Electron drift velocity from the turning point of an RF breakdown curve

An RF breakdown curve gives the voltage amplitude U at which a gas of number density N breaks down between two electrodes. Its diffusion-drift branch has a turning point, where the tangent is parallel to the voltage axis. The problems below convert that point into a peak electron drift velocity. They lead to

v = π f d (1 − 1/g), with g = −d ln N_t / d ln d,

for a sinusoidal drift velocity. Here f is the frequency, d the gap and N_t the gas density at the turn. The half-gap rule v = π f d is the limit g → ∞.

Conventions and premises

• The electrodes are parallel planes at z = ±d/2. The field is uniform, with amplitude E = U/d, and ω = 2πf. U is a peak value, neither rms nor peak-to-peak.
• x = E/N is the amplitude of the reduced field.
• Space charge is absent. Electrodes absorb electrons and emit none.
• Drift follows the instantaneous reduced field. Ionisation and diffusion enter through their averages over a period, which depend on x alone apart from the factors of N written below.
• a is the amplitude of the electron displacement, v the peak drift velocity, and s = 2a/d the swing as a fraction of the half-gap.

Problem 1. From velocity to swing

The drift speed grows as the power m of the instantaneous field, with m > 0, and the field varies as cos ωt. Find the displacement amplitude a. What does a swing of half the gap imply for v?

Solution

While the field factor cos ωt is positive, the speed is v (cos ωt)^m. During this half-period an electron travels from one end of its swing to the other, a distance 2a. With θ = ωt,

2a = (v/ω) ∫ (cos θ)^m dθ, from −π/2 to π/2.

The integrand is even, so

a = G v/ω, where G = ∫ (cos θ)^m dθ from 0 to π/2 = √π Γ((m+1)/2) / [2 Γ(m/2 + 1)].

For m = 1 the velocity is sinusoidal and G = 1. For m = 1/2 the velocity waveform is flatter, and G = 1.198.

Solving for the velocity and inserting a = s d/2 gives

v = ω a/G = π f d s/G.

A swing of half the gap means s = 1. With a sinusoidal velocity this yields v = π f d. The rule therefore contains two separate statements: G = 1, which concerns the waveform, and s = 1, which concerns the turning point. The next problems examine the second.

Problem 2. The window of survivors

Give each electron a centre Z, the midpoint of its oscillation. Which centres let an electron complete a period without touching an electrode? What happens to Z when the electron ionises an atom?

Solution

The electron moves between Z − a and Z + a. It avoids both electrodes if

|Z| + a < d/2.

The surviving centres fill a window of width

w = d − 2a = d(1 − s).

For s ≥ 1 the window is empty: every electron reaches an electrode within one period.

A new electron appears at the position of its parent. From then on both have the same drift displacement, so both have the same centre. Ionisation thus multiplies the density of centres without moving it. Diffusion does move the centres, and it carries them out of the window.

Problem 3. The breakdown condition

Treat the window as a slab with zero density of centres at its edges. This requires the diffusive spread during one period to be short compared with w. Let the ionisation frequency be ν = N k(x) and the diffusion coefficient D = D₁(x)/N. Find the gas density at breakdown.

Solution

The density n of centres obeys

∂n/∂t = D ∂²n/∂Z² + ν n, with n = 0 at Z = ±w/2.

The slowest-decaying diffusion mode is cos(πZ/w). Two derivatives multiply it by −(π/w)², so its net growth rate is

ν − D(π/w)².

Every higher mode has a larger diffusion loss. Breakdown begins when the growth rate of the lowest mode passes through zero:

N k = (D₁/N)(π/w)².

Define q(x) = k(x)/D₁(x), which measures ionisation against diffusion. Then

N(x) = π / {√q(x) [d − 2a(x)]}, U(x) = x N(x) d.

These two expressions trace the breakdown curve, with x as the parameter along it. Raising x has two opposing effects when q and a both increase with x. Stronger ionisation lowers the required density, while the longer swing narrows the window and raises it.

Problem 4. Where the curve turns

Let κ = d ln q/d ln x and α = d ln a/d ln x, both positive. Find s at the turning point.

Solution

The tangent is parallel to the voltage axis where dN/dx = 0 while dU/dx ≠ 0. From U = xNd, the condition dN/dx = 0 leaves dU/dx = Nd, which is not zero. It remains to make ln N stationary:

ln N = ln π − ½ ln q − ln(d − 2a).

Differentiate with respect to ln x. The last term contributes 2aα/(d − 2a) = αs/(1 − s), so

−κ/2 + α s/(1 − s) = 0.

Hence

s = κ/(κ + 2α).

Since κ and α are positive and finite, s lies between 0 and 1. The turn comes before the swing fills the gap. The half-gap condition s = 1 is approached as κ/α → ∞, when ionisation rises much more steeply with field than the swing does.

This has a direct physical reading. At s = 1 the window has closed, and no finite gas density satisfies the slab condition. The curve must turn while some window remains.

Problem 5. A worked field law

Take q proportional to exp(−B/x) and a proportional to x. Let X be the reduced field at which a = d/2, and let β = B/X. Find s at the turn, show that it is a minimum of the gas density, and evaluate s for the assumed values β = 1, 10 and 100.

Solution

Here s = x/X. Apart from a constant,

ln N = β/(2s) − ln(1 − s).

Setting the first derivative to zero gives

−β/(2s²) + 1/(1 − s) = 0, or 2s² + βs − β = 0.

The positive root is

s = [−β + √(β² + 8β)]/4.

The second derivative, β/s³ + 1/(1 − s)², is positive for 0 < s < 1. The curve therefore has one turn, and it lies at the lowest density.

β = 1: s = 0.500
β = 10: s = 0.854
β = 100: s = 0.981

These numbers belong to the assumed field law. They show what the half-gap rule leaves out: at β = 1 the rule v = π f d overstates the velocity by a factor of 2. To use a measured turning point, we need s without having to know B.

The positive root in Problem 5, s = [−β + √(β² + 8β)]/4, is plotted against β for the assumed field law, with the three evaluated cases marked. The swing at the turn grows with β and approaches the half-gap value s = 1 from below. At small β it falls well short of that value.

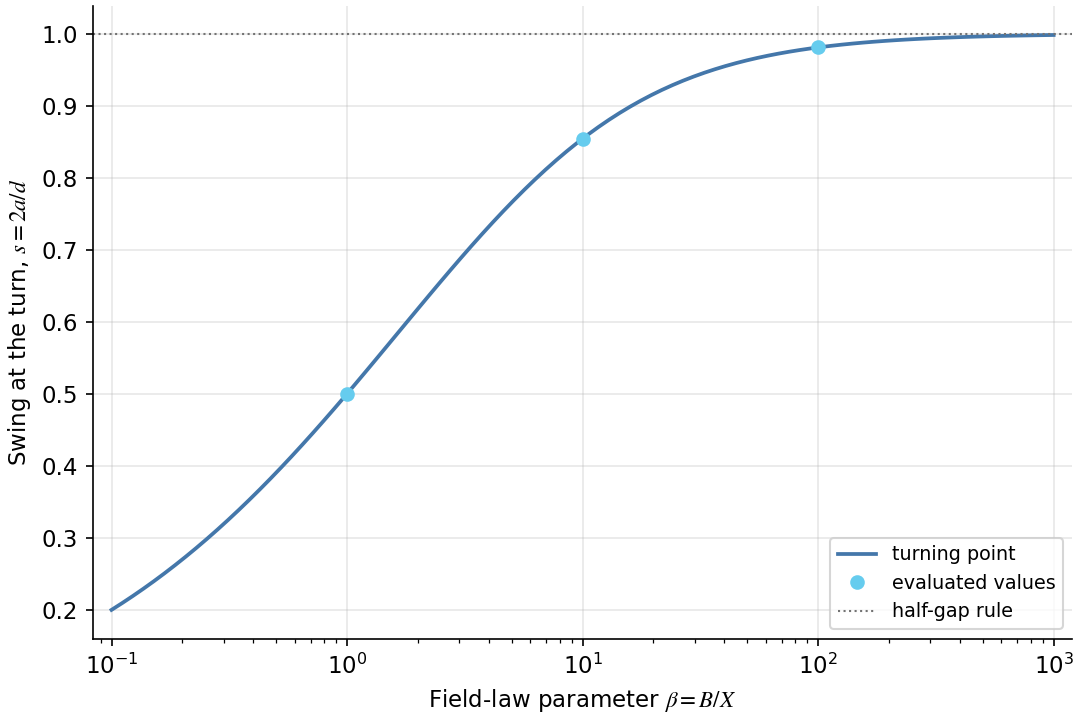

Problem 6. Let neighbouring gaps supply s

Keep the gas, its temperature and the frequency fixed. Show that the change of the turning density with gap gives s directly, without a formula for q or a. Find the corresponding relation for a change of frequency.

Solution

The density at the turn is N_t(d) = N(x_t(d), d). When d changes, x_t changes too. Its contribution to dN_t/dd is (∂N/∂x)(dx_t/dd), which vanishes because ∂N/∂x = 0 at the turn. The explicit dependence on d is left:

d ln N_t/d ln d = −d/(d − 2a) = −1/(1 − s).

With g = −d ln N_t/d ln d,

g = 1/(1 − s), s = 1 − 1/g, w = d/g.

The functions q(x) and a(x) have dropped out. Combining this with Problem 1 gives

v = (π f d/G)(1 − 1/g),

and for a sinusoidal velocity, G = 1,

v = π f d (1 − 1/g).

Now keep d fixed and vary f. At fixed x the peak velocity is fixed, so a is proportional to 1/f. The same argument yields

−d ln N_t/d ln f = 2a/(d − 2a) = s/(1 − s) = g − 1.

A frequency scan therefore offers a second route to g. The two slopes must differ by 1 if the premises hold.

At fixed gas temperature the ideal-gas law makes pressure proportional to N. Pressure readings can then replace densities in both slopes. For two gaps d₁ < d₂ on either side of d, use

g ≈ ln(p₁/p₂)/ln(d₂/d₁).

As a check on this finite difference, take the field law of Problem 5 with an assumed β = 1.8 at the central gap. For gaps of 1.9 cm and 2.1 cm around 2 cm, the difference formula returns s = 0.6003, while the root gives s = 0.6000. They agree within one percent.

Problem 7. Argon process gas in an RF gap

A reactor gap of 2 cm is filled with argon at 300 K and driven at 13.56 MHz. The following turning-point readings are invented for this exercise:

gap 1.9 cm: pressure 76 Pa
gap 2 cm: pressure 67 Pa, voltage amplitude 400 V
gap 2.1 cm: pressure 59 Pa

Assume a sinusoidal drift velocity. Find the peak drift velocity and the reduced field to which it belongs. Then examine the premises and the effect of reading errors.

Solution

Step 1: the half-gap value. Frequency and gap alone give

π f d = 8.52 × 10⁵ m/s.

This is the limiting velocity for s = 1.

Step 2: the swing. The outer two readings give

g = ln(76/59)/ln(2.1/1.9) = 2.53,
s = 1 − 1/g = 0.605.

The swing amplitude is a = s d/2 = 6.05 mm, and the remaining window is w = d/g = 7.91 mm wide.

Step 3: the velocity. With G = 1,

v = π f d (1 − 1/g) = 5.15 × 10⁵ m/s.

Step 4: the reduced field. The central reading gives

N = p/(k_B T) = 1.62 × 10²² m⁻³,
E = U/d = 20000 V/m,
E/N = 1240 Td, where 1 Td = 10⁻²¹ V m².

The result is one point of a drift-velocity curve: the velocity of Step 3 at the reduced field of Step 4. Both are peak values in the RF cycle. Because the readings are invented, the point illustrates the method and is not a measured property of argon.

Step 5: the waveform. If the drift speed instead followed the square root of the field, G from Problem 1 would apply. The same readings would then give v = 4.30 × 10⁵ m/s. The swing s would stay the same, since Problem 6 obtains it without using the waveform.

Step 6: the lag behind the field. For an electron with a constant friction frequency ν_m,

m_e dv/dt = eE cos ωt − m_e ν_m v,

written for the instantaneous velocity and the magnitude of the force. The velocity amplitude is eE/[m_e √(ν_m² + ω²)], and the phase lag φ satisfies tan φ = ω/ν_m. It follows that

sin φ = m_e ω v/(eE),

where v is again the peak velocity. The readings give φ = 0.0125 rad. Within this friction model the lag is below one thirtieth of a radian, which supports the premise of drift in step with the field.

Step 7: the slab premise. During one period, diffusion spreads the centres by an rms distance √(2D/f). This must be short compared with w, so the slab treatment requires

D ≪ f w²/2 = 424 m²/s.

The readings do not determine D. This inequality therefore remains a condition on the use of the result.

Step 8: reading errors. Suppose the pressure at the smaller gap is really 1 % higher and that at the larger gap 1 % lower. The slope becomes g = 2.73, and the velocity rises by 4.8 %. The gaps lie close together, so ln(d₂/d₁) is small and the error in the pressure ratio is amplified. A wider spacing reduces this amplification but makes the finite difference span a larger part of the curve.

For the stated premises and readings, the peak drift velocity is 5.15 × 10⁵ m/s at 1240 Td. The half-gap rule would have assigned 8.52 × 10⁵ m/s to the same reduced field.